# Spinodal dewetting of a 3 nm brush precursor layer

## Problem

An end-functional polymer is spun onto an oxide-coated wafer as a brush precursor. The anneal is meant to graft it. For the first part of the anneal the chains are still ungrafted and the layer can flow.

**Model.** The layer is a Newtonian liquid of constant density. It does not slip on the flat substrate, and the vapour exerts no shear on it. Evaporation, inertia and gravity are left out. Grafting starts at the end of the mobile stage and stops the flow at once.

**Sign convention.** The van der Waals part of the interfacial energy per area is

$$f(h)=-\frac{A}{12\pi h^2},\qquad A>0 .$$

Here $h$ is the local thickness and $A$ the effective Hamaker constant of the stack vapour/film/substrate. With $A>0$, thinning a uniform film lowers $f$.

**Data.** The assumed values belong to the model system and hold at the anneal temperature.

| Quantity | Symbol | Value | Status |
|---|---|---|---|
| mean thickness | $h_0$ | 3 nm | given |
| duration of mobile stage | $t_m$ | 60 s | given |
| effective Hamaker constant | $A$ | 10⁻¹⁹ J | assumed |
| surface tension | $\gamma$ | 0.03 N/m | assumed |
| viscosity | $\eta$ | 10⁵ Pa s | assumed |
| initial ripple amplitude | $a_0$ | 0.05 nm | assumed |

**Find**

- (a) the wavelength $\lambda_m$ of the fastest-growing ripple;
- (b) its growth time $\tau$, in which the amplitude grows by a factor $e$;
- (c) its amplitude at the end of the mobile stage;
- (d) the amplitude gain over the mobile stage for ripples of wavelength 70, 90, 150 and 250 nm;
- (e) the mean thickness at which the fastest ripple just doubles during the mobile stage;
- (f) the new $\lambda_m$, $\tau$ and gain at $h_0$ if $A$ is half the assumed value.

## Solution

### 1. Energy and driving pressure

Let $h=h(x,t)$, with small slope $h_x$. The free surface has area $\sqrt{1+h_x^2}\approx 1+h_x^2/2$ per projected area. Per unit width, up to a constant,

$$F=\int\left[f(h)+\frac{\gamma}{2}h_x^2\right]dx .$$

Vary $h$ and integrate the slope term by parts over a whole number of periods:

$$\delta F=\int P\,\delta h\,dx,\qquad P=f'(h)-\gamma h_{xx}=\frac{A}{6\pi h^3}-\gamma h_{xx}.$$

$P$ is the work per volume of liquid added at $x$. Its gradient drives the flow, from high $P$ to low $P$.

Consequence for a thin spot:

- the term $A/(6\pi h^3)$ is larger there, so it pushes liquid out and deepens the spot;
- at the bottom of the spot $h_{xx}>0$, so the term $-\gamma h_{xx}$ lowers $P$ and draws liquid back.

The two terms compete, and the wavelength decides between them.

### 2. Which ripples lower the energy

Insert $h=h_0+a\cos kx$ and average over one period. The term linear in $a$ vanishes. To second order in $a$, the energy change per area is

$$\frac{\Delta F}{\text{area}}=\frac{a^2}{4}\left[f''(h_0)+\gamma k^2\right],\qquad f''(h_0)=-\frac{A}{2\pi h_0^4}.$$

It is negative for $k<k_c$, with

$$k_c^2=\frac{A}{2\pi\gamma h_0^4}.$$

Ripples longer than $\lambda_c=2\pi/k_c$ lower the energy. The growth rate needs the flow as well.

### 3. Flow in the film

For $(kh_0)^2\ll1$ the derivatives along the film are dropped against those across it, and $P$ is uniform across the thickness. The velocity $u(z)$ along $x$ obeys

$$\eta\,u_{zz}=P_x,\qquad u(0)=0,\qquad u_z(h)=0 .$$

Integrate twice:

$$u=\frac{P_x}{\eta}\left(\frac{z^2}{2}-hz\right).$$

The volume flux per unit width is

$$Q=\int_0^h u\,dz=-\frac{h^3}{3\eta}P_x .$$

Volume conservation, $h_t=-Q_x$, gives the thin-film equation

$$h_t=\partial_x\left[\frac{h^3}{3\eta}\,\partial_x\!\left(\frac{A}{6\pi h^3}-\gamma h_{xx}\right)\right].$$

Sign check, with periodic ends:

$$\frac{dF}{dt}=\int P\,h_t\,dx=-\int\frac{h^3}{3\eta}P_x^2\,dx\le0 .$$

The flow never raises the energy.

### 4. Growth rate of a small ripple

Set $h=h_0+a(t)\cos kx$ with $a\ll h_0$, and keep first order in $a$. $P_x$ is already of first order, so the factor $h^3$ is taken at $h_0$:

$$h_t=\frac{h_0^3}{3\eta}\left[f''(h_0)\,h_{xx}-\gamma h_{xxxx}\right].$$

For the cosine, $h_{xx}\to-k^2$ and $h_{xxxx}\to k^4$ times the ripple. Hence $a(t)=a_0e^{st}$ with

$$s(k)=\frac{h_0^3k^2}{3\eta}\left(\frac{A}{2\pi h_0^4}-\gamma k^2\right)=\frac{\gamma h_0^3}{3\eta}\,k^2\left(k_c^2-k^2\right).$$

### 5. Fastest ripple

In the variable $k^2$, $s$ is a downward parabola with zeros at $0$ and $k_c^2$. Its maximum lies halfway:

$$k_m^2=\frac{k_c^2}{2}=\frac{A}{4\pi\gamma h_0^4}.$$

With $\lambda_m=2\pi/k_m$,

$$\boxed{\lambda_m=4\pi h_0^2\sqrt{\frac{\pi\gamma}{A}}}$$

At the maximum $k_c^2-k_m^2=k_m^2$, so

$$s_m=\frac{\gamma h_0^3}{3\eta}k_m^4=\frac{A^2}{48\pi^2\eta\gamma h_0^5},$$

$$\boxed{\tau=\frac1{s_m}=\frac{48\pi^2\eta\gamma h_0^5}{A^2}}$$

Viscosity sets the time but drops out of the wavelength.

### 6. Numbers for (a) and (b)

Group the data into a length and a time.

Length, from $\text{J}/(\text{N/m})=\text{m}^2$:

$$\ell=\sqrt{A/\gamma}=1.83\ \text{nm}.$$

Time, from $\text{Pa s}\cdot\text{m}^3/\text{J}=\text{s}$:

$$t_0=\frac{\eta h_0^3}{A}=0.0270\ \text{s}.$$

**(a)** The wavelength formula becomes

$$\lambda_m=4\pi^{3/2}\frac{h_0^2}{\ell}=4\pi^{3/2}\,\frac{(3\ \text{nm})^2}{1.83\ \text{nm}}=110\ \text{nm}.$$

**(b)** The growth time becomes

$$\tau=48\pi^2\,t_0\,\frac{h_0^2}{\ell^2}=48\pi^2\,(0.0270\ \text{s})\left(\frac{3\ \text{nm}}{1.83\ \text{nm}}\right)^2=34.5\ \text{s}.$$

The cutoff wavelength is $\lambda_c=\lambda_m/\sqrt2=$ 77.6 nm.

Thin-film premise at the fastest ripple: $(k_mh_0)^2=$ 0.0295.

### 7. Amplitude at the end of the mobile stage (c)

$$a(t_m)=a_0e^{t_m/\tau}=(0.05\ \text{nm})\exp\!\left(\frac{60\ \text{s}}{34.5\ \text{s}}\right)=0.284\ \text{nm}.$$

- Gain: 5.68.
- Peak-to-valley thickness variation: $2a=$ 0.568 nm.
- Expansion parameter of step 4: $a/h_0=$ 0.0947, below one tenth.

In this model the anneal therefore grafts a rippled layer, not a ruptured one.

### 8. Other wavelengths (d)

Write the growth rate relative to its maximum. With $r=k/k_m=\lambda_m/\lambda$ and $k_c^2=2k_m^2$,

$$s\tau=2r^2-r^4,\qquad \frac{a(t_m)}{a_0}=\exp\!\left[(2r^2-r^4)\frac{t_m}{\tau}\right].$$

| $\lambda$ (nm) | $s\tau$ | gain $a(t_m)/a_0$ |
|---|---|---|
| 70 | −1.13 | 0.140 |
| 90 | 0.762 | 3.75 |
| 110 (fastest) | 1 | 5.68 |
| 150 | 0.785 | 3.91 |
| 250 | 0.349 | 1.83 |

The 70 nm ripple is shorter than $\lambda_c$ and decays: surface tension wins. The other ripples grow. The 250 nm ripple also lowers the energy, but its liquid has farther to flow, and its gain stays below that of the fastest ripple.

Wavelength $\lambda$ is varied in the plot of the gain $a(t_m)/a_0$, with $h_0=$ 3 nm, $t_m=$ 60 s, $A=$ 10⁻¹⁹ J, $\gamma=$ 0.03 N/m and $\eta=$ 10⁵ Pa s held fixed. The gain passes through one at $\lambda_c$, rises steeply to its maximum at $\lambda_m$ and falls off more slowly towards long wavelengths.

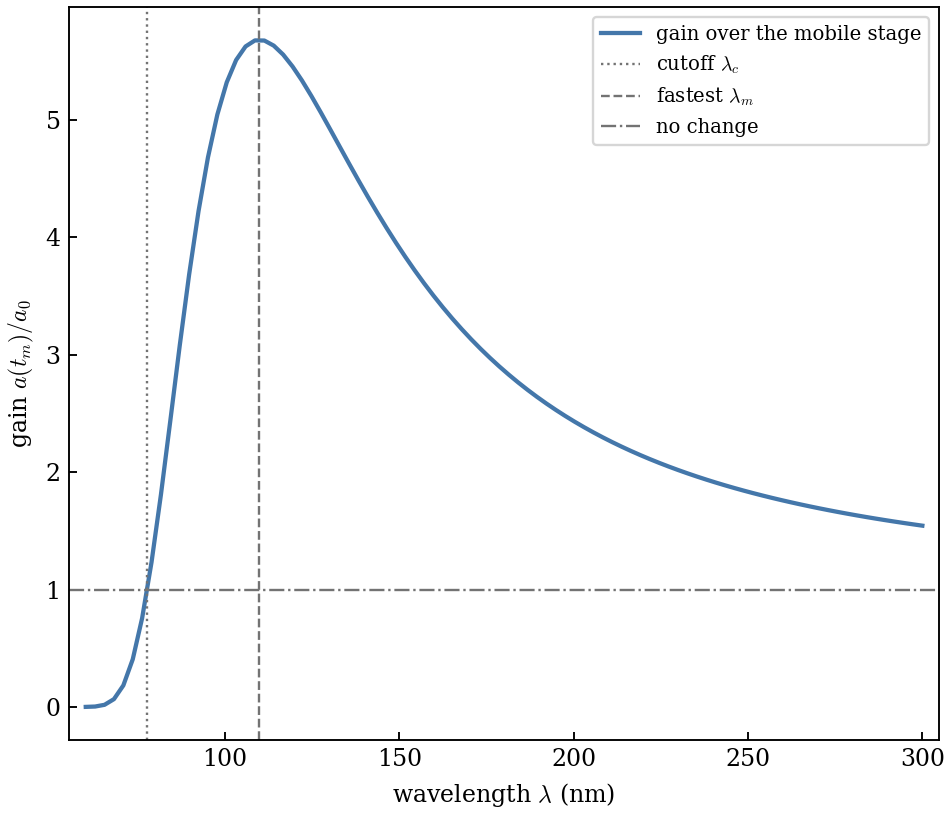

The shortest wavelength in the table puts the most strain on the thin-film premise. There $(kh_0)^2=$ 0.0725.

### 9. Thickness for a gain of two (e)

Keep $A$, $\gamma$, $\eta$ and $t_m$. Doubling requires $e^{t_m/\tau_2}=2$:

$$\tau_2=\frac{t_m}{\ln2}=\frac{60\ \text{s}}{\ln 2}=86.6\ \text{s}.$$

Since $\tau\propto h^5$,

$$h_2=h_0\left(\frac{\tau_2}{\tau}\right)^{1/5}=(3\ \text{nm})\left(\frac{86.6\ \text{s}}{34.5\ \text{s}}\right)^{1/5}=3.61\ \text{nm}.$$

Thicker layers have a longer $\tau$, so their gain is below two. At $h_2$ the fastest wavelength has moved to $\lambda_m(h_2/h_0)^2=$ 159 nm.

### 10. Half the Hamaker constant (f)

The formulas give $\lambda_m\propto A^{-1/2}$ and $\tau\propto A^{-2}$. Replace $A$ by $A/2$:

$$\lambda_m'=\sqrt2\,\lambda_m=155\ \text{nm},\qquad \tau'=4\tau=138\ \text{s}.$$

The gain over the mobile stage falls from 5.68 to 1.54. The predicted ripple amplitude thus depends on the assumed $A$ through an exponent proportional to $A^2$.

## Results

| Part | Result for the model layer |
|---|---|
| (a) | $\lambda_m=$ 110 nm |
| (b) | $\tau=$ 34.5 s |
| (c) | $a(t_m)=$ 0.284 nm |
| (d) | gains 0.140, 3.75, 3.91, 1.83 in order of rising wavelength |
| (e) | $h_2=$ 3.61 nm |
| (f) | $\lambda_m'=$ 155 nm, $\tau'=$ 138 s, gain 1.54 |